# Connected and one-particle-irreducible functionals

**Student:** You write $W=-i\ln Z$ and say that its derivatives are connected functions. What is assumed?

**Lecturer:** I use $\hbar=c=1$ and the metric $(+,-,-,-)$. The field $\phi_a$ is real and bosonic. Its index $a$ stands for position and component together, and repeated indices are summed or integrated. The action is

$$S[\phi]=\tfrac12\phi_aK_{ab}\phi_b+S_{\rm int}[\phi],$$

where $K$ is symmetric and invertible, with the Feynman prescription and any gauge fixing included, and $S_{\rm int}$ is a power series in $\phi$. The generating functional is

$$Z[J]=\mathcal N\int\mathcal D\phi\;e^{iS[\phi]+iJ_a\phi_a},$$

read as a regularised expansion in $S_{\rm int}$ and $J$. The constant $\mathcal N$ makes $Z[0]=1$ when $S_{\rm int}=0$.

For $S_{\rm int}=0$, the shift $\phi\to\phi-K^{-1}J$ completes the square and gives

$$Z_0[J]=\exp\!\left(-\tfrac i2J_aK^{-1}_{ab}J_b\right),\qquad \langle\phi_a\phi_b\rangle_0=\frac{1}{i^2}\frac{\partial^2Z_0}{\partial J_a\partial J_b}\bigg|_{J=0}=iK^{-1}_{ab}.$$

So a line carries $iK^{-1}$, a source carries $iJ$, and a vertex carries $i$ times a derivative of $S_{\rm int}$.

## Why the logarithm selects connected graphs

**Student:** $Z$ contains disconnected graphs. Why should a logarithm remove exactly those?

**Lecturer:** Take $n$ independent copies of the field, all with the same action and source. Their joint functional is $Z^n$. Every line and vertex joins fields of one copy, so each connected component of a graph carries one free copy label. Summing over that label gives a factor $n$, and a graph with $k$ components is weighted by $n^k$.

On the other side,

$$Z^n=e^{n\ln Z}=1+n\ln Z+\tfrac12n^2(\ln Z)^2+\dots$$

At each order in $S_{\rm int}$ and $J$ both sides are polynomials in $n$ that agree for every positive integer, so their coefficients agree. The coefficient of $n^1$ says that $\ln Z$ is the sum of the graphs with $k=1$.

**Student:** And the factors of $i$?

**Lecturer:** Let $C_{a_1\dots a_n}$ be the connected correlation function, the $n$-th derivative of $\ln Z$ with respect to $iJ$. Subscripts on $W$ denote derivatives with respect to $J$. Then

$$W_{a_1\dots a_n}=-i\,i^n\,C_{a_1\dots a_n}=i^{\,n-1}C_{a_1\dots a_n}.$$

In particular $W_a=\langle\phi_a\rangle\equiv\varphi_a$, $W_{ab}=iC_{ab}$ and $W_{abc}=-C_{abc}$. I define the full propagator $D$ by $C_{ab}=iD_{ab}$, hence

$$W_{ab}=-D_{ab}.$$

## The Legendre transform

**Student:** Now you trade $J$ for $\varphi$. Is that allowed?

**Lecturer:** It is allowed locally if the matrix $W_{ab}=\partial\varphi_a/\partial J_b$ is invertible, which I add to the premises. Then $J$ is a functional of $\varphi$, and

$$\Gamma[\varphi]=W[J]-J_a\varphi_a .$$

Differentiate, with subscripts on $\Gamma$ denoting derivatives with respect to $\varphi$:

$$\Gamma_a=W_b\frac{\partial J_b}{\partial\varphi_a}-\frac{\partial J_b}{\partial\varphi_a}\varphi_b-J_a=-J_a ,$$

because $W_b=\varphi_b$ cancels the first two terms.

**Student:** So the second derivative of $\Gamma$ is the inverse of the second derivative of $W$?

**Lecturer:** With a minus sign. Differentiate $\Gamma_a[\varphi[J]]=-J_a$ with respect to $J_c$, using the chain rule:

$$\Gamma_{ab}W_{bc}=-\delta_{ac}\quad\Longrightarrow\quad\Gamma_{ab}D_{bc}=\delta_{ac}.$$

With the definition $C_{ab}=iD_{ab}$, then, $\Gamma_{ab}$ is the inverse full propagator.

**Student:** What about three points?

**Lecturer:** Differentiate $\Gamma_{ab}W_{bc}=-\delta_{ac}$ once more, with respect to $J_d$:

$$\Gamma_{abe}W_{ed}W_{bc}+\Gamma_{ab}W_{bcd}=0 .$$

Multiply by $W_{fa}$ and use $W_{fa}\Gamma_{ab}=-\delta_{fb}$:

$$W_{fcd}=W_{fa}W_{cb}W_{de}\,\Gamma_{abe}.$$

Now insert $W_{ab}=-D_{ab}$ and $W_{fcd}=-C_{fcd}$. The three minus signs on the right leave one, which cancels the one on the left:

$$C_{fcd}=D_{fa}D_{cb}D_{de}\,\Gamma_{abe}.$$

## Why $\Gamma$ is one-particle irreducible

**Student:** So far this is calculus. Nothing in it mentions cutting lines.

**Lecturer:** Then let us build the irreducible functional from graphs and compare. Let $iI_{a_1\dots a_n}$ be the sum of all connected graphs with $n$ amputated legs and no sources that stay connected when any one internal line is cut. A bare vertex counts among them. Collect them in

$$I[\varphi]=\sum_{n\ge1}\frac1{n!}I_{a_1\dots a_n}\varphi_{a_1}\cdots\varphi_{a_n}.$$

Now take any graph of $\varphi_a[J]$ and follow the line that starts at the external point $a$. It ends in one of two ways.

1. It ends on a source. The contribution is $iK^{-1}_{ab}\,iJ_b$.
2. It ends on a vertex. Let $B$ be the largest subgraph that contains this vertex and stays connected when any one of its internal lines is cut.

**Student:** Why should the pieces hanging on $B$ be independent of one another?

**Lecturer:** Suppose two further legs of $B$ led into the same piece. A path through that piece would then join two points of $B$, cutting any one line on the path would disconnect nothing, and the path would belong to $B$. That contradicts the choice of $B$ as the largest such subgraph. So each further leg leads to its own connected piece with one attachment, and the sum over all such pieces is $\varphi$ itself. If $B$ has $n$ further legs, the assignments of pieces to legs are counted $n!$ times, hence the weight is $iI_{ba_1\dots a_n}\varphi_{a_1}\cdots\varphi_{a_n}/n!$. Summed over $n$ this is $iI_b[\varphi]$, the derivative of $iI$.

The two cases together give

$$\varphi_a=iK^{-1}_{ab}\left(iJ_b+iI_b[\varphi]\right)=-K^{-1}_{ab}\left(J_b+I_b[\varphi]\right).$$

Apply $K$ and compare with $\Gamma_a=-J_a$:

$$K_{ab}\varphi_b+I_a[\varphi]=-J_a=\Gamma_a .$$

Integration over $\varphi$ yields

$$\Gamma[\varphi]=\tfrac12\varphi_aK_{ab}\varphi_b+I[\varphi]+\text{const}.$$

Apart from the kinetic term and a constant, $\Gamma$ is the generating functional of the one-particle-irreducible graphs.

## The photon

**Student:** Quantum electrodynamics has electrons, and you assumed a bosonic field.

**Lecturer:** Set the electron sources to zero and integrate the electrons out. The Gaussian Grassmann integral is the determinant of the Dirac operator in the field $A$, so it adds $-i\ln\det$ of that operator to the action of $A$. That is a functional $S_{\rm int}[A]$ of the assumed kind, and its vertices are closed electron loops. Cutting one line of a closed loop leaves the graph connected, so irreducibility with respect to photon lines is also irreducibility with respect to all lines.

Add the gauge-fixing term $S_{\rm gf}=-\frac1{2\xi}\int(\partial\cdot A)^2$ and assume a regularisation that keeps the determinant gauge invariant and the theory Lorentz invariant. Change variables by $A_\mu\to A_\mu+\partial_\mu\omega$. The integral does not change, so the mean first-order change of the exponent vanishes. After integration by parts,

$$-\frac1\xi\,\Box\,\partial\cdot A-\partial_\mu J^\mu=0 ,$$

where $A$ now denotes the mean field. With $J^\mu=-\delta\Gamma/\delta A_\mu$ this becomes

$$\partial_\mu\frac{\delta\Gamma}{\delta A_\mu}=\frac1\xi\,\Box\,\partial\cdot A=\partial_\mu\frac{\delta S_{\rm gf}}{\delta A_\mu}.$$

**Student:** So $\Gamma-S_{\rm gf}$ is gauge invariant.

**Lecturer:** Yes, and its second derivative at $A=0$ is transverse. By Lorentz invariance, in momentum space it is a scalar function times $q^2g^{\mu\nu}-q^\mu q^\nu$. The Maxwell action alone gives the scalar $-1$. I define $\Pi(q^2)$ by writing the full scalar as $-(1-\Pi)$. For $q^2\neq0$ use the projectors

$$L^{\mu\nu}=\frac{q^\mu q^\nu}{q^2},\qquad P^{\mu\nu}=g^{\mu\nu}-L^{\mu\nu}.$$

Then

$$\Gamma^{\mu\nu}=-q^2\left(1-\Pi\right)P^{\mu\nu}-\frac{q^2}{\xi}L^{\mu\nu}.$$

Since $P^2=P$, $L^2=L$, $PL=0$ and $P+L=1$, the inverse is found by inverting each coefficient, provided $\Pi\ne1$:

$$D_{\mu\nu}=D_T\,P_{\mu\nu}-\frac{\xi}{q^2}L_{\mu\nu},\qquad D_T(q^2)=-\frac1{q^2\left[1-\Pi(q^2)\right]}.$$

The time-ordered correlation function is $iD_{\mu\nu}$. The gauge parameter $\xi$ appears in the longitudinal part, which carries no $\Pi$.

## Numerical illustration: one integral instead of a field

**Student:** Show me the signs on something I can integrate.

**Lecturer:** Let the field be a single real number $x$. The derivation used no reality of $S$ or $J$, so I choose $S=is$ and $J=-ij$ with

$$s(x)=\tfrac12x^2+\tfrac g{24}x^4,\qquad Z(j)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-s(x)+jx}\,dx .$$

Write $\Gamma=i\gamma$. Then $\Gamma'=-J$ becomes $\gamma'(\varphi)=j$. From $D=1/(i\gamma'')$ follow

$$C_2=iD=\frac1{\gamma''},\qquad C_3=D^3\,i\gamma'''=-\frac{\gamma'''}{(\gamma'')^3}.$$

**Student:** And $\gamma$ itself, to second order in $g$?

**Lecturer:** Each quartic vertex has four line ends. With two vertices, an irreducible graph needs at least two lines between them, which leaves at most four legs. With one vertex there are also at most four legs. Since $s$ is even, the number of legs is even. Hence, to this order,

$$\gamma(\varphi)=\text{const}+\tfrac12A\varphi^2+\tfrac1{24}B\varphi^4 .$$

The coefficients follow from the moments $m_k=\langle x^k\rangle$ at $j=0$. The integral of $\frac{d}{dx}\left(x^ke^{-s}\right)$ vanishes, so

$$k\,m_{k-1}=m_{k+1}+\tfrac g6\,m_{k+3}.$$

Start from the Gaussian values $m_6=15$ and $m_8=7\cdot15$ at $g=0$ and work downwards:

- $k=3$ to first order, with $m_2=1-\frac g2$: $m_4=3m_2-\frac g6\cdot15=3-{4}g$.
- $k=1$ to second order: $m_2=1-\frac g6m_4=1-\frac g2+\frac23g^2$.
- $k=5$ to first order: $m_6=5m_4-\frac g6\cdot7\cdot15=15-\frac{75}2g$.
- $k=3$ to second order: $m_4=3m_2-\frac g6m_6=3-{4}g+\frac{33}{4}g^2$.

At $\varphi=0$ we have $A=1/m_2$, so

$$A=1+\tfrac g2-\tfrac5{12}g^2 .$$

**Student:** Where did the reducible graph go?

**Lecturer:** In $m_2$ the second-order coefficient is $\frac23=\frac14+\frac14+\frac16$: a chain of two tadpoles, a tadpole on a tadpole, and the graph with three lines between two vertices. The chain falls apart when its middle line is cut. In $A$ the coefficient is $-\left(\frac14+\frac16\right)=-\frac5{12}$, so the chain has dropped out.

The expansion of $A=1/m_2$ in powers of $g$ is plotted against the value from the full integral, with $j=0$ held fixed. The curves merge at small $g$. As $g$ grows, the first-order line runs above the full result and the second-order curve falls below it.

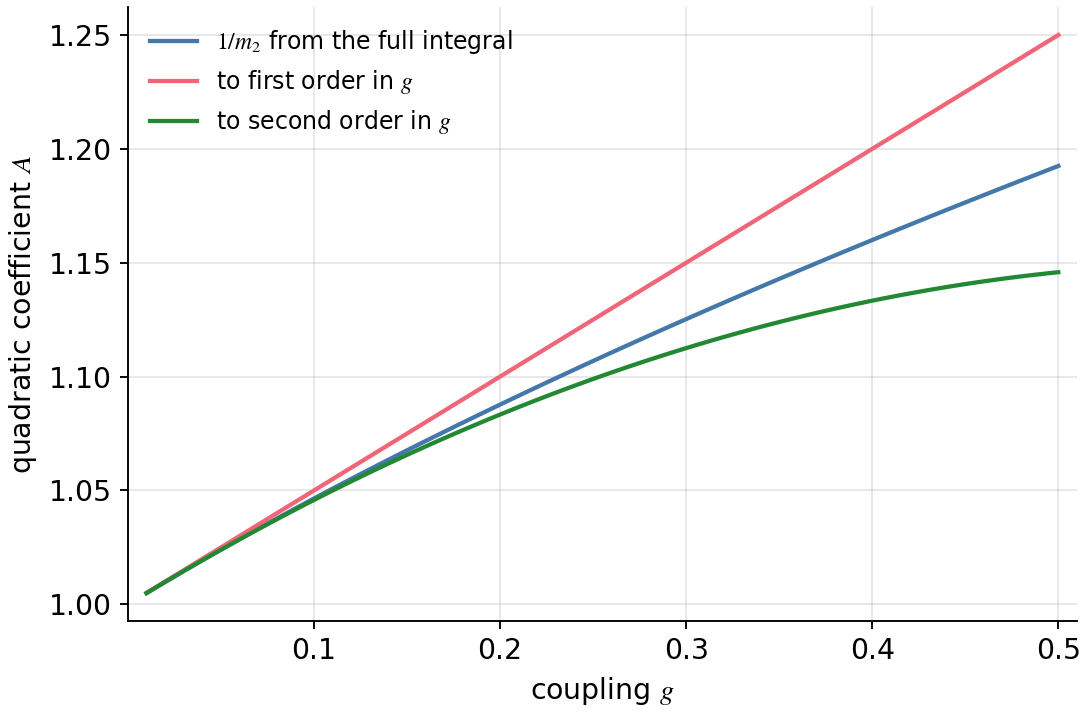

For $B$, differentiate $C_3$ with respect to $j$, using $d\varphi/dj=1/\gamma''$, and set $\varphi=0$, where $\gamma'''=0$. This gives $C_4=-B/A^4$, while the moments give $C_4=m_4-3m_2^2=-g+\frac72g^2$. To second order

$$B=-A^4C_4=(1+2g)\left(g-\tfrac72g^2\right)=g-\tfrac32g^2 .$$

Now take $g=0.02$ and $j=0.5$. The coefficients are $A=1.00983$ and $B=0.01940$. I insert them as they stand and solve

$$A\varphi+\tfrac16B\varphi^3=j,\qquad C_2=\frac1{A+\frac12B\varphi^2},\qquad C_3=-C_2^3\,B\varphi .$$

Both $A$ and $B$ are positive, so the left side of the first equation rises with $\varphi$ and the root is unique. The last column of the table comes from direct numerical integration with the weight $e^{-s(x)+jx}$.

| Quantity | From $\gamma$ to second order | From the integral |
|---|---|---|
| mean $\varphi$ | 0.494743 | 0.494740 |
| variance $C_2$ | 0.987940 | 0.987929 |
| third central moment $C_3$ | −0.009255 | −0.009275 |

**Student:** The third moments differ slightly.

**Lecturer:** By 0.22 percent. The relations among $\varphi$, $C_2$, $C_3$ and $\gamma$ hold without expansion in $g$, so the difference comes from cutting $\gamma$ off after $g^2$. The negative $C_3$ confirms the sign in $C_3=D^3\Gamma_3$: here $\Gamma_3=iB\varphi$ and $D^3=iC_2^3$, whose product is $-C_2^3B\varphi$.